\section*{Leakage tail and divergent mean from Gaussian local fields}

\subsection*{Premises and conventions}

The leakage current $i>0$ of a storage cell flows through one trap in its junction. The signed component of the local electric field at the trap, along the tunnelling direction, is $F$. Averages run over a population of cells. The charge $q>0$ is the elementary charge, $T$ is the absolute temperature, and $\ln$ is the natural logarithm.

\begin{enumerate}
\item The current obeys, for every real $F$,
\begin{equation}
i=i_0\exp\left(\frac{F^2}{F_G^2}\right), \label{law}
\end{equation}
where $i_0>0$ and $F_G>0$ depend on temperature but are the same for all cells.
\item The field $F$ is Gaussian with mean $F_0$ and standard deviation $s>0$.
\item For the temperature dependence of $F_G$, a carrier of effective mass $m$ is lifted thermally to a level at energy $E\geq 0$ below the band edge and tunnels from there through a triangular barrier. The exponential factor of the most favourable level is kept, the prefactor is taken as independent of $F$, and $E$ has no upper limit.
\end{enumerate}

Premises 1 and 2 suffice for results A and B. Premise 3 is used for result C. The ratio that governs all three is
\begin{equation}
\mu=\frac{F_G^2}{2s^2}. \label{mu}
\end{equation}

\subsection*{Results}

\textbf{A. Mean.} If $\mu>1$, that is $2s^2<F_G^2$, then
\begin{equation}
\left\langle\frac{i}{i_0}\right\rangle=\left(1-\frac{2s^2}{F_G^2}\right)^{-1/2}\exp\left(\frac{F_0^2}{F_G^2-2s^2}\right). \label{mean}
\end{equation}
If $\mu\leq 1$, the mean is infinite for every $F_0$.

\textbf{B. Tail.} Let $S(y)$ be the probability that $i/i_0>y$, and let $f=F_G\sqrt{\ln y}$. For $y\geq 1$,
\begin{equation}
S(y)=\frac12\,\mathrm{erfc}\left(\frac{f-F_0}{s\sqrt2}\right)+\frac12\,\mathrm{erfc}\left(\frac{f+F_0}{s\sqrt2}\right). \label{surv}
\end{equation}
For $F_0=0$ and $y\to\infty$ this becomes
\begin{equation}
S(y)\sim\frac{y^{-\mu}}{\sqrt{\pi\mu\ln y}}. \label{tail}
\end{equation}
For every $F_0$ the tail exponent, defined as the limit of $-\ln S(y)/\ln y$, is $\mu$.

\textbf{C. Temperature.} The field scale and the temperature at which $\mu=1$ are
\begin{equation}
F_G^2=\frac{24m(k_{\mathrm B}T)^3}{q^2\hbar^2},\qquad
k_{\mathrm B}T_c=\left(\frac{q^2\hbar^2s^2}{12m}\right)^{1/3}. \label{temp}
\end{equation}
With $m$ and $s$ independent of temperature, the mean is finite for $T>T_c$ and infinite for $T\leq T_c$.

\subsection*{Proof of A}

The mean is the integral of (\ref{law}) against the Gaussian density:
\begin{equation}
\left\langle\frac{i}{i_0}\right\rangle=\frac{1}{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\left[\frac{F^2}{F_G^2}-\frac{(F-F_0)^2}{2s^2}\right]dF. \label{int}
\end{equation}
Expanding the square turns the exponent into $-AF^2+BF-C$ with
\begin{equation}
A=\frac{1}{2s^2}-\frac{1}{F_G^2}=\frac{F_G^2-2s^2}{2s^2F_G^2},\qquad B=\frac{F_0}{s^2},\qquad C=\frac{F_0^2}{2s^2}. \label{abc}
\end{equation}

\emph{Case $\mu>1$.} Here $A>0$, and completing the square gives
\begin{equation}
-AF^2+BF-C=-A\left(F-\frac{B}{2A}\right)^2+\frac{B^2}{4A}-C.
\end{equation}
The Gaussian integral over $F$ equals $\sqrt{\pi/A}$. With the factor in front of (\ref{int}) it yields
\begin{equation}
\frac{1}{s\sqrt{2\pi}}\sqrt{\frac{\pi}{A}}=\frac{1}{\sqrt{2s^2A}}=\left(1-\frac{2s^2}{F_G^2}\right)^{-1/2}.
\end{equation}
The constant part of the exponent is
\begin{equation}
\frac{B^2}{4A}-C=\frac{F_0^2}{2s^2}\left(\frac{F_G^2}{F_G^2-2s^2}-1\right)=\frac{F_0^2}{F_G^2-2s^2}.
\end{equation}
The product of the two factors is (\ref{mean}).

\emph{Case $\mu\leq1$.} Here $A\leq0$, so $-AF^2\geq0$. On the half-line where $F$ has the sign of $F_0$ (either half-line if $F_0=0$), also $BF\geq0$. The integrand is therefore at least $e^{-C}>0$ on a set of infinite length, and the integral diverges.

\subsection*{Proof of B}

By (\ref{law}), $i/i_0>y$ holds exactly when $|F|>f$. The Gaussian probabilities of $F>f$ and $F<-f$ are the two terms of (\ref{surv}).

For the asymptotic form, take $z>0$ and integrate by parts:
\begin{equation}
\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-t^2}dt=\frac{e^{-z^2}}{z\sqrt\pi}-\frac{1}{\sqrt\pi}\int_z^\infty\frac{e^{-t^2}}{t^2}\,dt.
\end{equation}
The last integral is positive. Since $t^{-2}\leq t/z^3$ for $t\geq z$, it is at most $e^{-z^2}/(2z^3)$. Hence
\begin{equation}
\frac{e^{-z^2}}{z\sqrt\pi}\left(1-\frac{1}{2z^2}\right)\leq\mathrm{erfc}(z)\leq\frac{e^{-z^2}}{z\sqrt\pi}. \label{bound}
\end{equation}
For $F_0=0$, (\ref{surv}) reduces to $S(y)=\mathrm{erfc}(z)$ with $z^2=f^2/(2s^2)=\mu\ln y$. Inserting this in (\ref{bound}) and letting $y\to\infty$ gives (\ref{tail}).

For $F_0\neq0$, $S$ is unchanged under $F_0\to-F_0$, so take $F_0>0$. The first term of (\ref{surv}) is then the larger one, and $S$ lies between $\mathrm{erfc}(z)/2$ and $\mathrm{erfc}(z)$ with $z=(f-F_0)/(s\sqrt2)$. Its square is
\begin{equation}
z^2=\mu\ln y-\frac{F_0F_G}{s^2}\sqrt{\ln y}+\frac{F_0^2}{2s^2}. \label{shift}
\end{equation}
By (\ref{bound}), $-\ln S$ differs from $z^2$ by a term that grows as $\ln z$. Division by $\ln y$ leaves the limit $\mu$. A nonzero $F_0$ thus multiplies the tail by a factor containing $\exp(F_0F_G\sqrt{\ln y}/s^2)$, which grows faster than any power of $\ln y$ and slower than any positive power of $y$.

If a cell loses its datum after a fixed charge $Q$ has leaked away at constant $i$, its retention time is $t=Q/i$. With $t_0=Q/i_0$, the fraction of cells with $t<t_0/y$ is $S(y)$, so the short-time end of the retention distribution has the same exponent $\mu$.

\subsection*{Proof of C}

Lifting the carrier to a level $E$ below the band edge, instead of to the edge itself, raises the Boltzmann factor by $\exp(E/k_{\mathrm B}T)$. For $F\neq0$ the semiclassical tunnelling exponent of the triangular barrier is
\begin{equation}
\frac{2}{\hbar}\int_0^{E/(q|F|)}\sqrt{2m(E-q|F|x)}\,dx=\frac{4\sqrt{2m}\,E^{3/2}}{3\hbar q|F|}.
\end{equation}
The logarithm of the enhancement through level $E$ is therefore
\begin{equation}
g(E)=\frac{E}{k_{\mathrm B}T}-\frac{4\sqrt{2m}\,E^{3/2}}{3\hbar q|F|}.
\end{equation}
Because $E^{3/2}$ is convex, $g$ is concave, and its stationary point is its maximum. Setting $g'(E)=0$ gives
\begin{equation}
\sqrt{E^*}=\frac{\hbar q|F|}{2\sqrt{2m}\,k_{\mathrm B}T},\qquad E^*=\frac{\hbar^2q^2F^2}{8m(k_{\mathrm B}T)^2}.
\end{equation}
At this point the tunnelling term equals $2E^*/(3k_{\mathrm B}T)$, so that
\begin{equation}
g(E^*)=\frac{E^*}{3k_{\mathrm B}T}=\frac{\hbar^2q^2F^2}{24m(k_{\mathrm B}T)^3}. \label{gmax}
\end{equation}
Comparison with (\ref{law}) gives $F_G$ in (\ref{temp}). Setting $F_G^2=2s^2$ gives $T_c$. Since $F_G^2$ increases with $T$, $\mu>1$ is equivalent to $T>T_c$.

The absence of an upper limit on $E$ is essential to the divergence. If $E$ cannot exceed a trap depth $E_t$, then $g\leq E_t/(k_{\mathrm B}T)$ and the mean is finite. By (\ref{gmax}), law (\ref{law}) then still holds up to $i/i_0=y$ provided that $E_t\geq3k_{\mathrm B}T\ln y$.

\subsection*{Numerical illustration: one junction at two temperatures}

Consider a model semiconductor junction at the storage node of a DRAM cell, cooled from 300 K to 250 K. The assumed parameters, equal at both temperatures, are an effective mass of 0.25 free-electron masses, a mean field $F_0$ of 0.030 V/nm and a spread $s$ of 0.022 V/nm. Currents are measured in units of $i_0$ at the respective temperature.

At 300 K, (\ref{temp}) gives $F_G$ = 0.0369 V/nm and $\mu$ = 1.41. The mean is finite, and (\ref{mean}) gives $\langle i/i_0\rangle$ = 18.4.

At 250 K, $F_G$ falls to 0.0281 V/nm and $\mu$ to 0.813. This is below 1, so the mean is infinite in the model. The crossing lies at $T_c$ = 268 K.

The fraction of cells with $i/i_0$ above 1000 follows from (\ref{surv}). It is 0.00117 at 300 K and 0.0234 at 250 K.

The divergence appears when the mean is built up from cells with $i/i_0\leq Y$, whose contribution is
\begin{equation}
M(Y)=\frac{1}{s\sqrt{2\pi}}\int_{-F_G\sqrt{\ln Y}}^{F_G\sqrt{\ln Y}}\exp\left[\frac{F^2}{F_G^2}-\frac{(F-F_0)^2}{2s^2}\right]dF.
\end{equation}
At 250 K, $M$ is 27.5 for $Y$ = 1000 and 219 for $Y$ = 100000. Law (\ref{law}) extends to these two values of $Y$ for trap depths of at least 0.446 eV and 0.744 eV, respectively. With unlimited $E$, $M(Y)$ increases without bound as $Y\to\infty$.

At 300 K the contribution $M(Y)$ levels off towards the full mean of 18.4, whereas at 250 K it keeps rising over the whole plotted range of $Y$. Both curves are drawn for unlimited $E$, with $F_0$ = 0.030 V/nm, $s$ = 0.022 V/nm and an effective mass of 0.25 free-electron masses.

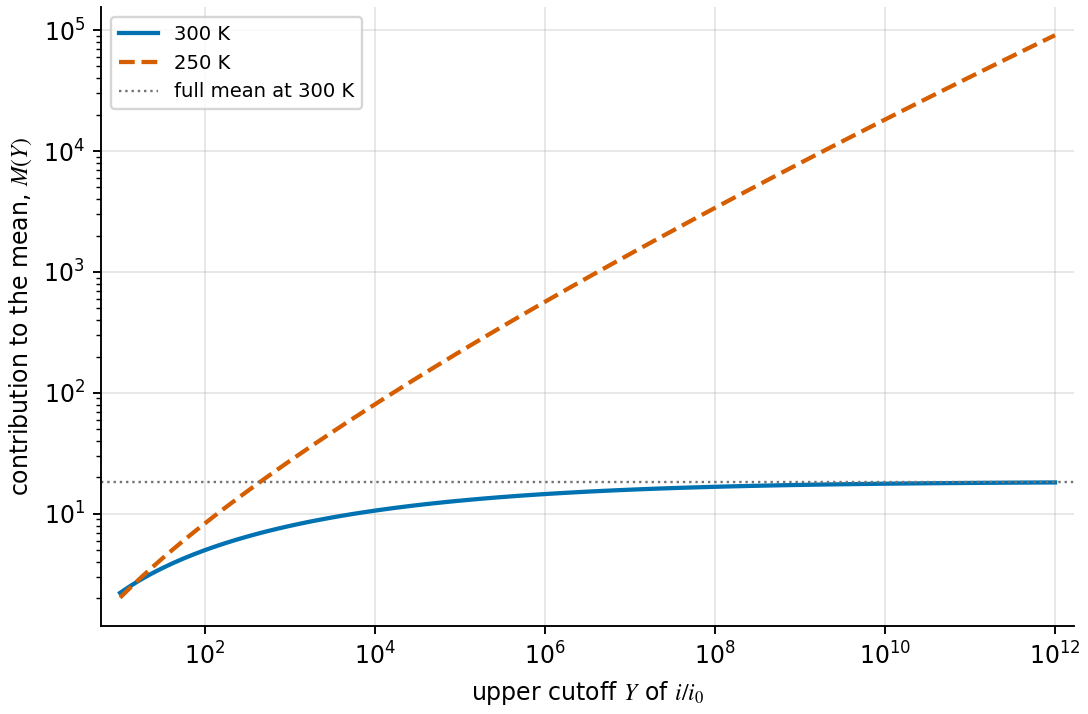

